\subsection*{Question}

I dose trimethylaluminium (TMA) onto one hydroxylated 300 mm wafer in a well-mixed chamber. I can deliver the same number of molecules as a short burst, a long trickle or several sub-pulses, and I purge completely afterwards. Does the final coverage depend on the shape of the pulse? If it does not, what is the relation between dose and coverage, and can it be obtained in two really different ways?

\subsection*{Answer}

The final coverage depends on the number of molecules delivered, not on their timing. Let $N$ be that number, $A$ the exposed area, $N_s$ the number of sites per area and $\theta$ the final fraction of occupied sites. Then
\begin{equation}
N=A N_s\left[\theta+\frac{S}{K}\ln\frac{1}{1-\theta}\right],\qquad K=\frac{A\beta\bar v}{4}.
\end{equation}
Below are a derivation from balance equations and one from counting random events.

\subsection*{Model and conventions}

The chamber has volume $V$ and a uniform number density $n(t)$ of TMA. The exhaust removes gas at the constant volumetric rate $S$, so that $Sn$ molecules leave per unit time. The wafer face is the sole surface that takes up TMA. The reaction products change neither $S$ nor the number of free sites.

A site is defined as a place that takes up one TMA molecule, irreversibly. Thus $N_s$ is the number of molecules bound per area at $\theta=1$, which need not equal the number of hydroxyl groups per area. All sites are equivalent, and all are free at the start.

A Maxwellian gas strikes a surface with flux $n\bar v/4$, where $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed and $m$ the molecular mass. A molecule that strikes the wafer reacts with probability $\beta(1-\theta)$. The sticking probability $\beta$ on the bare surface is taken as small, so that uptake leaves the velocity distribution Maxwellian. The uptake per unit time is then $Kn(1-\theta)$. Both $S$ and $K$ are volumes per time. I abbreviate
\begin{equation}
M=AN_s,\qquad \sigma=\frac{S}{K},\qquad f(\theta)=\theta+\sigma\ln\frac{1}{1-\theta},
\end{equation}
and the claim becomes $N=Mf(\theta)$.

\subsection*{Route 1: integrate the two balances}

Let $Q(t)\ge 0$ be the number of molecules injected per unit time. It is bounded and vanishes after some time $t_p$, and its time integral is $N$. Write $\vartheta(t)$ for the coverage during the dose and $\theta$ for its final value. The balances of sites and of gas are
\begin{equation}
M\frac{d\vartheta}{dt}=Kn(1-\vartheta),
\end{equation}
\begin{equation}
V\frac{dn}{dt}=Q(t)-Sn-Kn(1-\vartheta),
\end{equation}
with $n(0)=0$ and $\vartheta(0)=0$.

\textbf{The purge ends the exposure.} For $t>t_p$ the source is zero and the uptake term is not positive, so $dn/dt\le -(S/V)n$. Hence
\begin{equation}
n(t)\le n(t_p)\,e^{-S(t-t_p)/V}.
\end{equation}
The density goes to zero, and the exposure
\begin{equation}
X=\int_0^\infty n(t)\,dt
\end{equation}
is finite.

\textbf{The site balance fixes the exposure.} Division by $M(1-\vartheta)$ gives
\begin{equation}
\frac{d}{dt}\ln\frac{1}{1-\vartheta}=\frac{K}{M}\,n .
\end{equation}
Integration over all times yields
\begin{equation}
X=\frac{M}{K}\ln\frac{1}{1-\theta}.
\end{equation}
Since $X$ is finite, $\theta<1$. Any two pulses that end at the same coverage have therefore given the same exposure, however different their peak densities were.

\textbf{The molecule balance fixes the dose.} In the sum of the two balances the uptake terms cancel:
\begin{equation}
\frac{d}{dt}\left(Vn+M\vartheta\right)=Q-Sn .
\end{equation}
The gas content $Vn$ is zero before the dose and after the purge. Integration over all times therefore gives
\begin{equation}
M\theta=N-SX .
\end{equation}
Insertion of $X$ leads to
\begin{equation}
N=M\theta+\frac{SM}{K}\ln\frac{1}{1-\theta}=Mf(\theta),
\end{equation}
which is the result.

\textbf{The dose determines the coverage.} The derivative $f'(\theta)=1+\sigma/(1-\theta)$ is positive, $f(0)=0$, and $f$ grows without bound as $\theta\to1$. Each $N\geq 0$ thus belongs to exactly one $\theta$ in $[0,1)$. The function $Q$ has entered through its integral alone, so pulses of equal $N$ end at equal $\theta$.

The same integration stopped at a finite time $t$ shows what the purge does. With $N(t)$ the number injected so far,
\begin{equation}
N(t)=Mf(\vartheta(t))+Vn(t).
\end{equation}
Before the purge is complete, the injected number exceeds $Mf(\vartheta)$ by the number of molecules still in the gas. That number does depend on the pulse shape.

\subsection*{Route 2: count how molecules leave the gas}

This route uses no rate equation for $n$ or $\vartheta$. Take $M$ as a whole number of sites and follow individual molecules. Each injected molecule leaves the gas in one of two ways: through the exhaust or onto a free site. Call either event a departure. While $k$ sites are occupied, each gas molecule has the probabilities per unit time
\begin{equation}
\frac{S}{V}\ \text{(exhaust)},\qquad \frac{K}{V}\left(1-\frac{k}{M}\right)\ \text{(adsorption)}.
\end{equation}

\textbf{Timing drops out.} If $g$ molecules are in the gas, both rates are multiplied by $g$, and their ratio is unchanged. A new injection changes $g$ but not $k$. The next departure is therefore an adsorption with probability
\begin{equation}
p_k=\frac{1-k/M}{\sigma+1-k/M},
\end{equation}
whatever $g$ is and whenever the departure happens. The sequence of departure types is thus a random process with no clock in it. Because the exhaust acts on every gas molecule at the rate $S/V$, each molecule departs sooner or later with probability one. A fully purged dose of $N$ molecules is exactly $N$ steps of this process, for every injection schedule.

\textbf{Cost of one more adsorption.} Let $D_k$ be the number of departures after the $k$th adsorption, up to and including the next one. Each trial succeeds with probability $p_k$, so $D_k$ has a geometric distribution with mean
\begin{equation}
\langle D_k\rangle=\frac{1}{p_k}=1+\frac{\sigma}{1-k/M}
\end{equation}
and variance
\begin{equation}
\mathrm{var}\,D_k=\frac{1-p_k}{p_k^2}=\frac{\sigma}{1-k/M}+\frac{\sigma^2}{(1-k/M)^2}.
\end{equation}
The 1 in the mean is the molecule that sticks. The other term is the mean number lost to the exhaust while the wafer waits for it.

\textbf{Cost of a coverage.} The number of departures needed for $m$ adsorptions is $T_m=D_0+\dots+D_{m-1}$. With $\theta=m/M<1$ its mean is
\begin{equation}
\langle T_m\rangle=m+\sigma\sum_{k=0}^{m-1}\frac{1}{1-k/M}.
\end{equation}
The sum, divided by $M$, is a left Riemann sum of the increasing function $1/(1-u)$ on $[0,\theta]$. It lies below the integral $\ln[1/(1-\theta)]$ by at most $\theta/[M(1-\theta)]$. Therefore
\begin{equation}
0\le Mf(\theta)-\langle T_m\rangle\le\frac{\sigma\theta}{1-\theta}.
\end{equation}
The bound does not grow with $M$, so $\langle T_m\rangle/M\to f(\theta)$ as $M\to\infty$ at fixed $\theta$ and $\sigma$.

\textbf{The cost is sharp.} The $D_k$ are independent, so their variances add. The same comparison of a left sum with an integral gives
\begin{equation}
\mathrm{var}\,T_m\le M\left[\sigma\ln\frac{1}{1-\theta}+\frac{\sigma^2\theta}{1-\theta}\right].
\end{equation}
The standard deviation grows at most as $\sqrt M$, whereas the mean grows as $M$. By Chebyshev's inequality, $T_m/M$ converges to $f(\theta)$ in probability.

\textbf{From cost to coverage.} It remains to fix $N$ rather than $m$. Let $N/M$ be held at the value $f(\theta)$ while $M\to\infty$, and continue the sequence of departures in thought beyond the $N$th. For any $\delta>0$ with $\theta+\delta<1$, a coverage of at least $\theta+\delta$ after $N$ departures requires $T_m\le N$ for the smallest whole $m\ge(\theta+\delta)M$. Since $f$ increases, the mean of this $T_m$ exceeds $N$ by an amount proportional to $M$, and the probability of the event goes to zero. The mirrored argument excludes coverages below $\theta-\delta$. The coverage left by $N$ molecules therefore converges to the root of
\begin{equation}
N=Mf(\theta)=AN_s\left[\theta+\frac{S}{K}\ln\frac{1}{1-\theta}\right],
\end{equation}
which is the result again.

\subsection*{What each route assumes}

Both routes use the stated model: a well-mixed gas at uniform temperature, equivalent sites, irreversible uptake of one molecule per site, no uptake elsewhere, an initially free surface and a complete purge.

\textbf{Route 1} treats $n$ and $\vartheta$ as smooth, deterministic quantities and writes the uptake as the product $Kn(1-\vartheta)$. It assumes from the outset that fluctuations of the two factors do not matter. In return it gives the exposure $X$ and the balance at any moment before the purge is over.

\textbf{Route 2} assumes that the gas molecules act independently and that all have the same two departure rates at a given moment. It does not presuppose smooth densities. The sharp law follows in the limit of many sites, and the variance bounds the spread for a finite number.

Constancy of $S$ and $K$ can be relaxed to constancy of their ratio, as long as the time integral of $S/V$ diverges so that the purge is complete. In Route 2 the probabilities $p_k$ contain $\sigma$ alone. In Route 1 the exhausted number becomes $\int Sn\,dt=\sigma\int Kn\,dt$, and the site balance sets the last integral to $M\ln[1/(1-\theta)]$.

If $K$ is constant but $S$ varies during the dose, Route 1 gives $N=M\theta+\langle S\rangle_n X$, where $\langle S\rangle_n$ is the mean of $S$ weighted with $n(t)$. This mean depends on when the gas is present, and the independence of pulse shape is lost.

\subsection*{Numbers for a model wafer}

Take one exposed face of diameter 300 mm at 500 K and a gas of Al(CH$_3$)$_3$ monomers of mass 72.09 amu. The remaining parameters are assumed: $\beta=$ 0.001, $N_s=$ 4 nm$^{-2}$ and $S=$ 0.02 m$^3$/s. The results below belong to this model.

The mean speed is 383 m/s, which gives $K=$ 0.00677 m$^3$/s and $\sigma=$ 2.95. A full layer holds $AN_s$ molecules, or 0.470 $\mu$mol. The law then gives these doses:

\begin{center}
\begin{tabular}{cccc}
$\theta$ & $N/(AN_s)$ & dose ($\mu$mol) & fraction bound, $AN_s\theta/N$\\
\hline
0.5 & 2.55 & 1.20 & 0.196\\
0.9 & 7.70 & 3.62 & 0.117\\
0.99 & 14.6 & 6.85 & 0.0679
\end{tabular}
\end{center}

For $\theta=$ 0.99 the ideal-gas law turns the exposure into a time integral of the TMA partial pressure, $k_BTX=$ 1.33 Pa\,s. A burst and a trickle of the tabulated dose both deliver this integral.

Route 2 supplies the spread at the same coverage. The mean number of molecules needed differs from $Mf(\theta)$ by at most 292 molecules. The standard deviation is at most 3.82 parts in $10^9$ of $Mf(\theta)$.

To read the law in the other direction, set $x=N/(AN_s)$ and $u=1-\theta$. Then $u/\sigma+\ln u=(1-x)/\sigma$, and exponentiation gives
\begin{equation}
\theta=1-\sigma\,W\!\left(\frac{1}{\sigma}\,e^{(1-x)/\sigma}\right),
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z>0$. The pulse enters this coverage through the delivered number $N=AN_sx$ and through nothing else.

The plot below shows the final coverage against $x$ for three exhaust rates $S$, with $K$ held at 0.00677 m$^3$/s. Each curve flattens as the free sites run out, and a stronger exhaust lowers the coverage that a given dose leaves. The dose needed for the marked coverage $\theta=$ 0.9 grows from $x=$ 1.24 at the weakest exhaust to $x=$ 7.70 at the strongest.

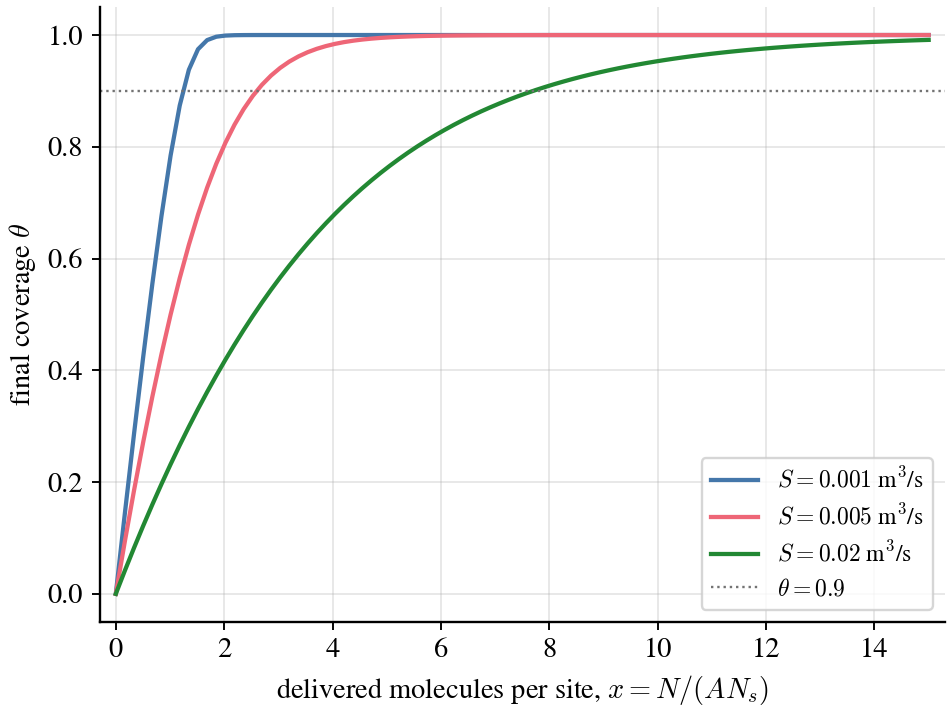

